## Appendix: Fermi velocity and film permittivity from the charge mode of a nanotube line

### Model and conventions

A metallic tube of diameter $d$ lies parallel to a doped silicon substrate, with its axis at height $H$. The substrate is treated as an equipotential plane, and a uniform dielectric of relative permittivity $\varepsilon_r$ fills the space above it. The unknowns are $\varepsilon_r$ and the Fermi velocity $v_F$.

The tube has four conducting channels (two spins, two valleys) with linear dispersion. Loss and magnetic inductance are neglected, and the potential $\phi$ follows the local charge per length $\rho$ as $\phi=\rho/C_E$. The electron charge is $-e$.

Let $n_\pm$ be the excess densities of right and left movers, summed over the channels. The force $e\,\partial_x\phi$ transfers states at the rate $e\,\partial_x\phi/h$ per channel and length, so

$$\partial_t n_\pm=\mp v_F\,\partial_x n_\pm\pm\frac{4e}{h}\,\partial_x\phi .$$

With $\rho=-e(n_++n_-)$ and $I=-ev_F(n_+-n_-)$, the sum and difference of these equations give

$$\partial_t\rho=-\partial_x I,\qquad L_K\,\partial_t I=-\partial_x V,\qquad V=\rho\left(\frac1{C_Q}+\frac1{C_E}\right),$$

$$L_K=\frac{h}{8e^2v_F},\qquad C_Q=\frac{8e^2}{hv_F}.$$

Here $C_Q$ is the quantum capacitance of all four channels together, and $V$ includes the chemical as well as the electrostatic part of the voltage. The total capacitance per length is $C=(1/C_Q+1/C_E)^{-1}$. Since $L_KC_Q=1/v_F^2$, the velocity $v=(L_KC)^{-1/2}$ and impedance $Z=(L_K/C)^{1/2}=L_Kv$ are

$$v=\frac{v_F}{g},\qquad Z=\frac{h}{8e^2g},\qquad g=\left(1+\frac{C_Q}{C_E}\right)^{-1/2}.$$

The image construction for a conducting cylinder above a plane gives

$$C_E=\frac{2\pi\varepsilon_0\varepsilon_r}{\Lambda},\qquad \Lambda=\operatorname{arcosh}\frac{2H}{d}.$$

### Data

The line has length $\ell$, is driven at one end against the substrate and is open at the other. For the time factor $e^{j\omega t}$, the condition $I(\ell)=0$ gives $V\propto\cos k(\ell-x)$ and $I\propto(j/Z)\sin k(\ell-x)$, with $k=\omega/v$. The input reactance is therefore

$$X(f)=-Z\cot\frac{2\pi f\ell}{v}.$$

A contact that acts as a series resistance leaves $X$ unchanged.

The following values are made for this exercise and rounded as readings would be. The uncertainties are independent standard uncertainties; entries without one are taken as exact.

| Quantity | Value | Uncertainty |
|---|---|---|
| Axis height $H$ | 1 µm | – |
| Tube diameter $d$ | 1.5 nm | 0.1 nm |
| Line length $\ell$ | 100 µm | – |
| Lowest zero of $X$, $f_0$ | 9.65 GHz | 0.05 GHz |
| Measuring frequency $f_m$ | 5 GHz | – |
| $X_m=-X(f_m)$ | 14.5 kΩ | 0.3 kΩ |

**Problem.** Infer $v_F$ and $\varepsilon_r$, with their uncertainties and correlation.

### Inversion

The lowest zero of $X$ lies at $2\pi f_0\ell/v=\pi/2$. Hence

$$v=4\ell f_0,\qquad Z=X_m\tan\theta,\qquad \theta=\frac{\pi f_m}{2f_0}.$$

These give $v=$ 3860 km/s and $Z=$ 15.4 kΩ. The impedance fixes $g$, and the velocity then fixes $v_F$:

$$g=\frac{h}{8e^2Z},\qquad v_F=gv=\frac{hv}{8e^2Z}.$$

The definition of $g$ is solved for $C_E$, and the geometry converts $C_E$ to permittivity:

$$C_E=\frac{C_Q\,g^2}{1-g^2}=\frac{1}{Zv(1-g^2)},\qquad \varepsilon_r=\frac{C_E\Lambda}{2\pi\varepsilon_0}.$$

The numbers are $g=$ 0.210, $C_Q=$ 3.82 × 10⁻¹⁰ F/m and $C_E=$ 1.77 × 10⁻¹¹ F/m.

### Propagation of errors

Because $\delta\theta=-\theta\,\delta\ln f_0$, the impedance changes to first order by

$$\delta\ln Z=\delta\ln X_m-s\,\delta\ln f_0,\qquad s=\frac{2\theta}{\sin2\theta}.$$

Also $\delta\ln v=\delta\ln f_0$ and $\delta\ln g=-\delta\ln Z$. Differentiating the inverted formulas yields

$$\delta\ln v_F=-\delta\ln X_m+(1+s)\,\delta\ln f_0,$$

$$\delta\ln\varepsilon_r=-q\,\delta\ln X_m+(qs-1)\,\delta\ln f_0-\kappa\,\delta\ln d,$$

$$q=\frac{1+g^2}{1-g^2},\qquad \kappa=\frac{1}{\Lambda\sqrt{1-(d/2H)^2}}.$$

For these data $s=$ 1.63, $q=$ 1.09 and $\kappa=$ 0.127. The logarithm-like dependence of $\Lambda$ on $d$ reduces a relative diameter error by the factor $\kappa$.

Let $u_X$, $u_f$ and $u_d$ be the relative uncertainties of $X_m$, $f_0$ and $d$. Independence gives

$$u_{v_F}^2=u_X^2+(1+s)^2u_f^2,$$

$$u_{\varepsilon_r}^2=q^2u_X^2+(qs-1)^2u_f^2+\kappa^2u_d^2.$$

The shared readings correlate the two results:

$$r=\frac{q\,u_X^2+(1+s)(qs-1)\,u_f^2}{u_{v_F}u_{\varepsilon_r}}.$$

| Contribution | to $v_F$ | to $\varepsilon_r$ |
|---|---|---|
| $X_m$ | 2.1 % | 2.3 % |
| $f_0$ | 1.4 % | 0.40 % |
| $d$ | 0 | 0.85 % |
| Combined | 2.5 % | 2.4 % |

The reactance reading makes the largest contribution to both uncertainties.

The relative permittivity $\varepsilon_r$ is varied in the figure, which shows the $v_F$ required by the velocity $v=4\ell f_0$ (rising curve) and by the impedance $Z=X_m\tan\theta$ (falling curves, for $X_m$ and one standard uncertainty to either side), with $H=$ 1 µm, $d=$ 1.5 nm, $\ell=$ 100 µm, $f_0=$ 9.65 GHz and $f_m=$ 5 GHz held fixed. The rising curve and the middle falling curve cross at the inferred pair of values. A smaller $X_m$ moves the crossing up along the rising curve, so an error in this reading shifts $v_F$ and $\varepsilon_r$ in the same direction.

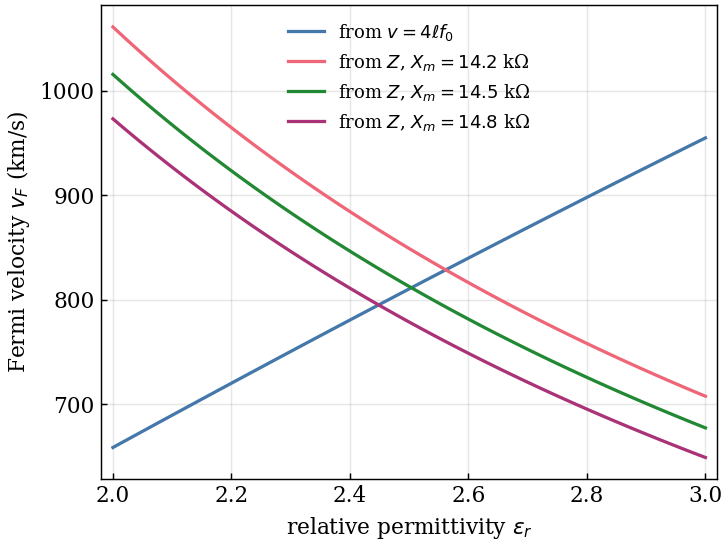

### Result

- Fermi velocity: $v_F=$ 811 km/s, with standard uncertainty 20 km/s.
- Relative permittivity: $\varepsilon_r=$ 2.50, with standard uncertainty 0.061.
- Correlation coefficient: $r=$ 0.86.

The neglect of magnetic inductance can be checked with the same data. For return current on the surface of a perfectly conducting plane and a nonmagnetic dielectric, $L_M=\mu_0\Lambda/2\pi$. The readings fix the total inductance $Z/v$, so subtracting $L_M$ raises the inferred $v_F$ by the fraction $L_M/(Z/v-L_M)=$ 4.0 × 10⁻⁴, which is smaller than its relative uncertainty.